\section*{Random-field model of $T_1$ and $T_2$ for a spin 1/2}

A spin 1/2 in a static magnetic field precesses about that field. A small additional field that fluctuates in time disturbs both the tilt and the phase of the precession, so the average polarization of many such spins relaxes. The longitudinal relaxation time $T_1$ is the time constant of the component along the static field. The transverse relaxation time $T_2$ is the time constant of the rotating component perpendicular to it. We derive both from the statistics of the fluctuating field and then evaluate them for a model of $^{19}$F nuclei hopping in PbF$_2$.

\subsection*{Premises and conventions}

We use SI units and angular frequencies. An asterisk denotes the complex conjugate. Angle brackets denote the average over an ensemble of spins, each with its own history of the fluctuating field.

\textbf{P1. Hamiltonian.} Each spin has the magnetic moment $\gamma\hbar\boldsymbol{\sigma}/2$, where $\boldsymbol{\sigma}$ is the vector of Pauli matrices and the gyromagnetic ratio $\gamma$ is taken positive. Its Hamiltonian is
\begin{equation}
H(t)=-\frac{\gamma\hbar}{2}\,\boldsymbol{\sigma}\cdot\mathbf{B}(t),
\qquad \mathbf{B}(t)=B_0\hat{\mathbf{z}}+\mathbf{b}(t).
\end{equation}
The static field defines the Larmor frequency $\omega_0=\gamma B_0>0$. The field $\mathbf{b}(t)$ is a classical random function on which the spin does not act back.

\textbf{P2. Statistics.} The random field is stationary and has zero mean. Its Cartesian components are uncorrelated with each other and share one correlation time $\tau$:
\begin{equation}\label{eq:corr}
\langle b_i(t)\,b_j(t-s)\rangle=\delta_{ij}\,\langle b_i^2\rangle\,e^{-|s|/\tau},
\qquad i,j=x,y,z.
\end{equation}
Parts of the field history separated by much more than $\tau$ are statistically independent, and the spin state at $t=0$ is independent of the field. We abbreviate
\begin{equation}
b_\perp^2=\langle b_x^2\rangle+\langle b_y^2\rangle,
\qquad b_{\mathrm{rms}}^2=b_\perp^2+\langle b_z^2\rangle .
\end{equation}

\textbf{P3. Weak fluctuations.} The angle through which the random field turns a spin in one correlation time is small: $\epsilon=\gamma b_{\mathrm{rms}}\tau\ll1$. We work to lowest order in $\epsilon$ and at times $t\gg\tau$.

\textbf{P4. Strong static field.} The Larmor frequency satisfies $\omega_0\gg\gamma^2b_{\mathrm{rms}}^2\tau$. Multiplied by $\tau$, this reads $\omega_0\tau\gg\epsilon^2$, so $\omega_0\tau$ may be small or large compared with 1.

A hopping process realizes P2. Let the field stay constant between hops, which occur at random with probability $dt/\tau$ in each interval $dt$. At each hop let it be drawn afresh from a fixed distribution with zero mean and uncorrelated components. An interval of length $|s|$ contains no hop with probability $e^{-|s|/\tau}$, and the product in Eq.~\eqref{eq:corr} then averages to $\delta_{ij}\langle b_i^2\rangle$. If the interval contains a hop, the two factors are independent and the product averages to zero. Adding the two cases gives Eq.~\eqref{eq:corr}.

\subsection*{Step 1: the equation of motion}

The density matrix of a spin 1/2 is a Hermitian $2\times2$ matrix of unit trace, so it can be written as $\rho=(1+\mathbf{P}\cdot\boldsymbol{\sigma})/2$ with a real polarization vector $\mathbf{P}$. The component $P_z$ is the population of the lower level (spin up) minus that of the upper level (spin down). Insert this form into the von Neumann equation $i\hbar\,d\rho/dt=[H,\rho]$. The Pauli matrices obey $[\boldsymbol{\sigma}\cdot\mathbf{B},\boldsymbol{\sigma}\cdot\mathbf{P}]=2i\,\boldsymbol{\sigma}\cdot(\mathbf{B}\times\mathbf{P})$, and comparing the coefficients of $\boldsymbol{\sigma}$ gives
\begin{equation}\label{eq:torque}
\frac{d\mathbf{P}}{dt}=\gamma\,\mathbf{P}\times\mathbf{B}(t).
\end{equation}
The right side is perpendicular to $\mathbf{P}$, so for each field history $\mathbf{P}$ rotates without changing length. The average $\langle\mathbf{P}\rangle$ shrinks because different histories rotate it differently.

Combine the transverse components into $P_\pm=P_x\pm iP_y$ and $b_\pm=b_x\pm ib_y$. Equation~\eqref{eq:torque} becomes
\begin{align}
\frac{dP_+}{dt}&=-i(\omega_0+\gamma b_z)P_++i\gamma b_+P_z,\\
\frac{dP_z}{dt}&=\frac{i\gamma}{2}\,(b_-P_+-b_+P_-).
\end{align}

\subsection*{Step 2: the rotating frame}

Without the random field, $P_+$ varies as $e^{-i\omega_0t}$. We remove this fast precession by defining
\begin{equation}
p=P_+e^{i\omega_0t},\qquad \beta=b_+e^{i\omega_0t},
\end{equation}
which are the transverse polarization and the transverse random field seen in a frame that rotates with the spin. Then
\begin{align}
\frac{dp}{dt}&=-i\gamma b_z\,p+i\gamma\beta P_z,\label{eq:p}\\
\frac{dP_z}{dt}&=\frac{i\gamma}{2}\,(\beta^*p-\beta p^*)=-\gamma\,\mathrm{Im}(\beta^*p).\label{eq:z}
\end{align}
Every term on the right now contains the random field.

From here on a prime marks a quantity taken at the earlier time $t-s$, with $s\ge0$, and an unprimed quantity is taken at $t$. Expanding $b_\pm$ and using Eq.~\eqref{eq:corr} gives the correlations in the rotating frame:
\begin{align}
\langle\beta\,\beta'^{*}\rangle&=b_\perp^2\,e^{-s/\tau}e^{i\omega_0s},\label{eq:c1}\\
\langle\beta\,\beta'\rangle&=\bigl(\langle b_x^2\rangle-\langle b_y^2\rangle\bigr)\,e^{-s/\tau}e^{-i\omega_0s}e^{2i\omega_0t},\label{eq:c2}\\
\langle b_z\,\beta'\rangle&=\langle\beta^*b_z'\rangle=0.\label{eq:c3}
\end{align}
Their integrals over $s$ all reduce to the function
\begin{equation}\label{eq:K}
K(\omega)=\int_0^\infty e^{-s/\tau}e^{i\omega s}\,ds
=\frac{\tau}{1-i\omega\tau}
=\frac{\tau+i\omega\tau^2}{1+\omega^2\tau^2}.
\end{equation}

\subsection*{Step 3: averaging over the field}

Equations~\eqref{eq:p} and \eqref{eq:z} contain products of the field and the polarization, and these two are correlated because the field has been driving the spin. To expose this correlation, integrate both equations from $0$ to $t$:
\begin{align}
p(t)&=p(0)+i\gamma\int_0^t\bigl(\beta'P_z'-b_z'p'\bigr)\,ds,\\
P_z(t)&=P_z(0)+\frac{i\gamma}{2}\int_0^t\bigl(\beta'^{*}p'-\beta'p'^{*}\bigr)\,ds.
\end{align}
Insert these expressions into the right sides of Eqs.~\eqref{eq:p} and \eqref{eq:z} and average. The terms with $p(0)$ or $P_z(0)$ vanish by P2, since each contains one factor of a zero-mean field that is independent of the initial state. What remains is
\begin{align}
\frac{d\langle P_z\rangle}{dt}&=-\gamma^2\,\mathrm{Re}\int_0^t\bigl\langle\beta^*\beta'P_z'-\beta^*b_z'p'\bigr\rangle\,ds,\label{eq:z2}\\
\frac{d\langle p\rangle}{dt}&=\gamma^2\int_0^t\bigl\langle b_z\beta'P_z'-b_zb_z'p'
-\tfrac12\beta\beta'^{*}p'+\tfrac12\beta\beta'p'^{*}\bigr\rangle\,ds.\label{eq:p2}
\end{align}
No approximation has been made so far.

Each term is a sum of averages of the form $\langle b_ib_j'X'\rangle$, where $X$ stands for $p$, $p^*$ or $P_z$. For $s\gg\tau$ the factor $b_i$ is independent of the other two and has zero mean, so the average vanishes. The integrals therefore collect their value from $s$ of order $\tau$, and for $t\gg\tau$ their upper limit can be moved to infinity.

For $s$ of order $\tau$, choose a reference time several $\tau$ before $t-s$. By P2 the value of $X$ at that time is independent of $b_i$ and $b_j'$. By P3 it differs from both $X'$ and $X$ by terms of order $\epsilon$, because the polarization turns through an angle of that order in the interval. To lowest order in $\epsilon$ the average thus factorizes:
\begin{equation}\label{eq:fact}
\langle b_i\,b_j'\,X'\rangle\simeq\langle b_i\,b_j'\rangle\,\langle X\rangle .
\end{equation}
This turns Eqs.~\eqref{eq:z2} and \eqref{eq:p2} into closed differential equations for the averages.

\subsection*{Step 4: longitudinal relaxation}

Apply Eq.~\eqref{eq:fact} to Eq.~\eqref{eq:z2}. The second term vanishes by Eq.~\eqref{eq:c3}. The first contains the complex conjugate of Eq.~\eqref{eq:c1}, whose real part is $b_\perp^2e^{-s/\tau}\cos\omega_0s$. Hence
\begin{equation}\label{eq:long}
\frac{d\langle P_z\rangle}{dt}=-\frac{\langle P_z\rangle}{T_1},
\qquad
\frac{1}{T_1}=\gamma^2b_\perp^2\,\mathrm{Re}\,K(\omega_0).
\end{equation}
The component $b_z$ does not enter this rate: it rotates the polarization about $z$ and leaves $P_z$ unchanged.

\subsection*{Step 5: transverse relaxation}

Apply Eq.~\eqref{eq:fact} to the four terms of Eq.~\eqref{eq:p2}. The first vanishes by Eq.~\eqref{eq:c3}. The second gives $-\gamma^2\langle b_z^2\rangle K(0)\langle p\rangle$, with $K(0)=\tau$. The third gives $-\tfrac12\gamma^2b_\perp^2K(\omega_0)\langle p\rangle$ by Eq.~\eqref{eq:c1}. The fourth couples $\langle p\rangle$ to its conjugate through Eq.~\eqref{eq:c2}. Separating $K(\omega_0)$ into real and imaginary parts, we obtain
\begin{equation}\label{eq:trans}
\frac{d\langle p\rangle}{dt}=-\Bigl(\frac{1}{T_2}+i\delta\Bigr)\langle p\rangle+\kappa\,e^{2i\omega_0t}\langle p\rangle^*,
\end{equation}
with the coefficients
\begin{align}
\frac{1}{T_2}&=\gamma^2\langle b_z^2\rangle\tau+\tfrac12\gamma^2b_\perp^2\,\mathrm{Re}\,K(\omega_0),\label{eq:R2}\\
\delta&=\tfrac12\gamma^2b_\perp^2\,\mathrm{Im}\,K(\omega_0)=\frac{\omega_0\tau}{2T_1},\\
\kappa&=\tfrac12\gamma^2\bigl(\langle b_x^2\rangle-\langle b_y^2\rangle\bigr)K(\omega_0)^*.
\end{align}

If $\langle b_x^2\rangle=\langle b_y^2\rangle$, then $\kappa=0$ and $\langle p\rangle$ decays with the time constant $T_2$. To show that $T_2$ is also the decay time for unequal variances, return to the laboratory frame. With $\Omega=\omega_0+\delta$, Eq.~\eqref{eq:trans} and its conjugate form a system with constant coefficients:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\langle P_+\rangle\\ \langle P_-\rangle\end{pmatrix}
=\begin{pmatrix}-1/T_2-i\Omega&\kappa\\ \kappa^*&-1/T_2+i\Omega\end{pmatrix}
\begin{pmatrix}\langle P_+\rangle\\ \langle P_-\rangle\end{pmatrix}.
\end{equation}
Its eigenvalues are
\begin{equation}
\lambda=-\frac{1}{T_2}\pm i\sqrt{\Omega^2-|\kappa|^2}.
\end{equation}
Since $|K|\le\tau$, we have $|\kappa|\le\gamma^2b_{\mathrm{rms}}^2\tau/2$, and since $\delta\ge0$, we have $\Omega\ge\omega_0$. Premise P4 then gives $|\kappa|\ll\Omega$. The square root is real, so both modes decay at the rate $1/T_2$. The coupling mixes $\langle P_-\rangle$ into the mode of $\langle P_+\rangle$ with a relative amplitude of about $|\kappa|/(2\Omega)$. Dropping this admixture, which is small by P4, leaves
\begin{equation}\label{eq:fid}
\langle P_+(t)\rangle=\langle P_+(0)\rangle\,e^{-i\Omega t}\,e^{-t/T_2}.
\end{equation}
The quantity $\delta$ is therefore a shift of the precession frequency.

\subsection*{Step 6: thermal equilibrium}

Equation~\eqref{eq:long} drives $\langle P_z\rangle$ to zero, because the prescribed field of P1 carries no information about temperature. To include temperature, write the level populations as $(1\pm\langle P_z\rangle)/2$. Let $w_{\mathrm a}$ be the transition rate from the lower level to the upper one and $w_{\mathrm e}$ the reverse rate. The balance of populations reads
\begin{equation}
\frac{d\langle P_z\rangle}{dt}=(w_{\mathrm e}-w_{\mathrm a})-(w_{\mathrm e}+w_{\mathrm a})\langle P_z\rangle ,
\end{equation}
so Eq.~\eqref{eq:long} corresponds to $w_{\mathrm a}=w_{\mathrm e}=1/(2T_1)$. We add one premise.

\textbf{P5. Detailed balance.} The surroundings, at temperature $T$, set the ratio $w_{\mathrm e}/w_{\mathrm a}=\exp(\hbar\omega_0/k_BT)$, where $k_B$ is the Boltzmann constant. The sum $w_{\mathrm e}+w_{\mathrm a}=1/T_1$ and the transverse equation are kept as derived.

Solving for the two rates gives $w_{\mathrm e,\mathrm a}=(1\pm P_{\mathrm{eq}})/(2T_1)$ and
\begin{equation}\label{eq:bloch}
\frac{d\langle P_z\rangle}{dt}=-\frac{\langle P_z\rangle-P_{\mathrm{eq}}}{T_1},
\qquad P_{\mathrm{eq}}=\tanh\frac{\hbar\omega_0}{2k_BT}.
\end{equation}
Each transition rate differs from its random-field value by the fraction $P_{\mathrm{eq}}$.

\subsection*{Result}

Insert Eq.~\eqref{eq:K} into Eqs.~\eqref{eq:long} and \eqref{eq:R2}. Under P1 to P4, the relaxation rates are
\begin{equation}\label{eq:T1}
\boxed{\frac{1}{T_1}=\gamma^2\bigl(\langle b_x^2\rangle+\langle b_y^2\rangle\bigr)\frac{\tau}{1+\omega_0^2\tau^2}}
\end{equation}
and
\begin{equation}\label{eq:T2}
\boxed{\frac{1}{T_2}=\gamma^2\langle b_z^2\rangle\,\tau+\frac{1}{2T_1}.}
\end{equation}
Both rates are at most $\epsilon^2/\tau$. The polarization thus relaxes over many correlation times, which is consistent with the restriction to $t\gg\tau$.

To read the result in terms of noise, define the two-sided power spectral density of each component:
\begin{equation}
S_i(\omega)=\int_{-\infty}^{\infty}\langle b_i(t)\,b_i(t-s)\rangle\,e^{i\omega s}\,ds
=\frac{2\langle b_i^2\rangle\tau}{1+\omega^2\tau^2}.
\end{equation}
Then $1/T_1=\gamma^2[S_x(\omega_0)+S_y(\omega_0)]/2$: the populations respond to transverse noise at the Larmor frequency. The first term of Eq.~\eqref{eq:T2}, the pure dephasing rate, equals $\gamma^2S_z(0)/2$: the phase responds to longitudinal noise at zero frequency. This term cannot be negative, so $T_2\le2T_1$ within the model.

\subsection*{A check of the factorization}

One case can be solved without Eq.~\eqref{eq:fact}. Let $b_x=b_y=0$ and $\gamma b_z=\Delta\,\eta(t)$, where $\Delta$ is a positive constant and $\eta$ is drawn afresh from $\pm1$, with equal probabilities, at each hop. Here $\epsilon=\Delta\tau$. Define $f=\langle p\rangle$ and $g=\langle\eta p\rangle$. Between hops Eq.~\eqref{eq:p} gives $dp/dt=-i\Delta\eta p$, and $\eta^2=1$. A hop leaves $p$ unchanged and resets the mean of $\eta p$ to zero. Therefore
\begin{equation}
\frac{df}{dt}=-i\Delta g,\qquad \frac{dg}{dt}=-i\Delta f-\frac{g}{\tau}.
\end{equation}
Solutions proportional to $e^{-\Gamma t}$ require $\Gamma^2-\Gamma/\tau+\Delta^2=0$. For $\epsilon\ll1$ one root is close to $1/\tau$, and its mode has died out at $t\gg\tau$. The other root is
\begin{equation}
\Gamma=\frac{1-\sqrt{1-4\epsilon^2}}{2\tau}=\Delta^2\tau\,\bigl(1+\epsilon^2+\dots\bigr).
\end{equation}
The leading term reproduces Eq.~\eqref{eq:T2}, and the relative correction in this case is $\epsilon^2$. For $\epsilon>1/2$ the roots are complex and $f$ oscillates, so a single exponential decay requires a condition such as P3.

\subsection*{Consequences}

Set $x=\omega_0\tau$. At fixed $\omega_0$ and fixed field variances, $1/T_1$ is proportional to $x/(1+x^2)$. The derivative of this function, $(1-x^2)/(1+x^2)^2$, changes from positive to negative at $x=1$. Thus $T_1$ has a minimum there, with
\begin{equation}\label{eq:min}
T_{1,\min}=\frac{2\omega_0}{\gamma^2b_\perp^2}.
\end{equation}

For an isotropic field, in which each component has the variance $b_c^2$, Eqs.~\eqref{eq:T1} and \eqref{eq:T2} become
\begin{equation}\label{eq:iso}
\frac{1}{T_1}=\frac{2\gamma^2b_c^2\tau}{1+x^2},\qquad
\frac{1}{T_2}=\gamma^2b_c^2\tau\,\frac{2+x^2}{1+x^2},\qquad
\frac{T_1}{T_2}=1+\frac{x^2}{2}.
\end{equation}
For fast motion, $x\ll1$, the two times become equal and independent of $B_0$. For slow motion, $x\gg1$ with P3 still satisfied, $T_1$ grows as $\omega_0^2\tau$ while $T_2$ falls as $1/\tau$.

Define the absorption line as the real part of the one-sided Fourier transform of Eq.~\eqref{eq:fid}, with $\langle P_+(0)\rangle=1$. The integral has the form of Eq.~\eqref{eq:K} and gives $T_2/[1+(\omega-\Omega)^2T_2^2]$. This is a Lorentzian whose full width at half maximum, in hertz, is $1/(\pi T_2)$. In the isotropic case the width is proportional to $x+x/(1+x^2)$, whose derivative $(2+x^2+x^4)/(1+x^2)^2$ is positive. Faster hopping therefore narrows the line.

\subsection*{Numerical illustration: $^{19}$F in PbF$_2$}

We model a $^{19}$F spin that hops among the anion sites of PbF$_2$ at $T=500$~K in a field $B_0=5$~T. For the gyromagnetic ratio we assume the round value $\gamma/2\pi=40$~MHz/T, so that $\omega_0/2\pi=200$~MHz.

The compiled lattice constant of PbF$_2$ in the fluorite structure is $a=5.94$~\AA{} (listed by Cadelano, 2011; temperature not stated), and we use it at every temperature below. The anion sites of this structure form a simple cubic lattice, so each has six nearest anion neighbours at the distance $d=a/2=2.97$~\AA.

We assume that the random field comes from six classical moments $\mathbf{m}_k$ on these sites. Their Cartesian components are independent, with zero mean and mean square $(\gamma\hbar/2)^2$. They stay fixed between hops and are all drawn afresh at each hop, so P2 holds. With $\mathbf{n}_k$ the unit vector to neighbour $k$ and $\mu_0$ the vacuum permeability, the dipole field is
\begin{equation}
\mathbf{b}=\frac{\mu_0}{4\pi d^3}\sum_{k=1}^{6}\bigl(3\mathbf{n}_k\mathbf{n}_k^{\mathsf T}-\mathbf{1}\bigr)\mathbf{m}_k ,
\end{equation}
where $\mathbf{1}$ is the $3\times3$ unit matrix. Because the moments are independent, their contributions to the covariance of $\mathbf{b}$ add. Each contributes the square of its matrix, which is $3\mathbf{n}_k\mathbf{n}_k^{\mathsf T}+\mathbf{1}$. The six directions satisfy $\sum_k\mathbf{n}_k\mathbf{n}_k^{\mathsf T}=2\cdot\mathbf{1}$, so the squares sum to $12\cdot\mathbf{1}$. The field is therefore isotropic, with uncorrelated components for any orientation of the crystal, and
\begin{equation}
b_c^2=12\Bigl(\frac{\mu_0}{4\pi d^3}\,\frac{\gamma\hbar}{2}\Bigr)^2
=3\Bigl(\frac{\mu_0\gamma\hbar}{4\pi d^3}\Bigr)^2 .
\end{equation}
This gives $b_c=0.175$~mT.

For the mean time between hops we assume the activated law
\begin{equation}\label{eq:arr}
\tau=\tau_0\exp(E_a/k_BT),
\end{equation}
with the assumed parameters $\tau_0=0.1$~ps and $E_a=0.4$~eV. The numbers that follow rest on these assumptions and are results of the model, not properties of the material.

At $500$~K, Eq.~\eqref{eq:arr} gives $\tau=1.08$~ns and $x=1.35$. Premises P3 and P4 are satisfied, since $\epsilon=8.2 \times 10^{-5}$ and $\gamma^2b_{\mathrm{rms}}^2\tau/\omega_0=5.0 \times 10^{-9}$. The equilibrium polarization in Eq.~\eqref{eq:bloch} is $P_{\mathrm{eq}}=9.6 \times 10^{-6}$.

Equation~\eqref{eq:T1} gives $1/T_1=1.48$~s$^{-1}$. In Eq.~\eqref{eq:T2}, half of this rate adds to the pure dephasing rate of $2.09$~s$^{-1}$. The relaxation times are
\begin{equation}
T_1=0.678\ \mathrm{s},\qquad T_2=0.354\ \mathrm{s},
\end{equation}
and the line width is $0.90$~Hz. The table repeats the calculation at a lower and a higher temperature, at both of which P3 and P4 also hold.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\tau$ (ns) & $\omega_0\tau$ & $T_1$ (s) & $T_2$ (s)\\
\hline
$400$ & $11.0$ & $13.8$ & $4.48$ & $0.0468$\\
$500$ & $1.08$ & $1.35$ & $0.678$ & $0.354$\\
$600$ & $0.229$ & $0.288$ & $1.22$ & $1.17$\\
\hline
\end{tabular}
\end{center}

As the temperature rises, $T_2$ increases, while $T_1$ passes through its minimum. Setting $\omega_0\tau=1$ in Eq.~\eqref{eq:arr} locates that minimum at
\begin{equation}
T_{\mathrm m}=\frac{E_a}{k_B\ln[1/(\omega_0\tau_0)]}=517\ \mathrm{K}.
\end{equation}
At this temperature Eq.~\eqref{eq:min} gives $T_1=0.648$~s, and Eq.~\eqref{eq:iso} gives $T_2=2T_1/3=0.432$~s.

The relaxation times $T_1$ and $T_2$ of Eq.~\eqref{eq:iso} are plotted against temperature on a logarithmic scale, at fixed $B_0=5$~T and $b_c=0.175$~mT and with $\tau$ from Eq.~\eqref{eq:arr}. Below $T_{\mathrm m}$ the motion is slow, and the two times separate on cooling: $T_1$ grows while $T_2$ falls. Above $T_{\mathrm m}$ they merge and rise together as the hopping becomes fast compared with the precession.

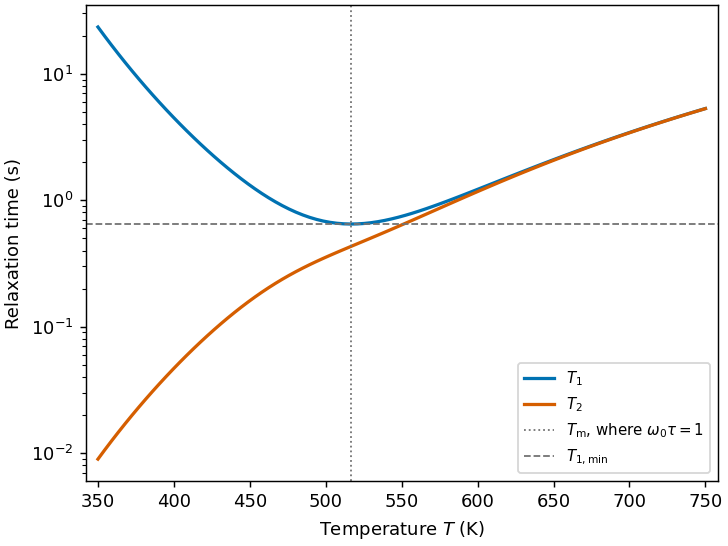

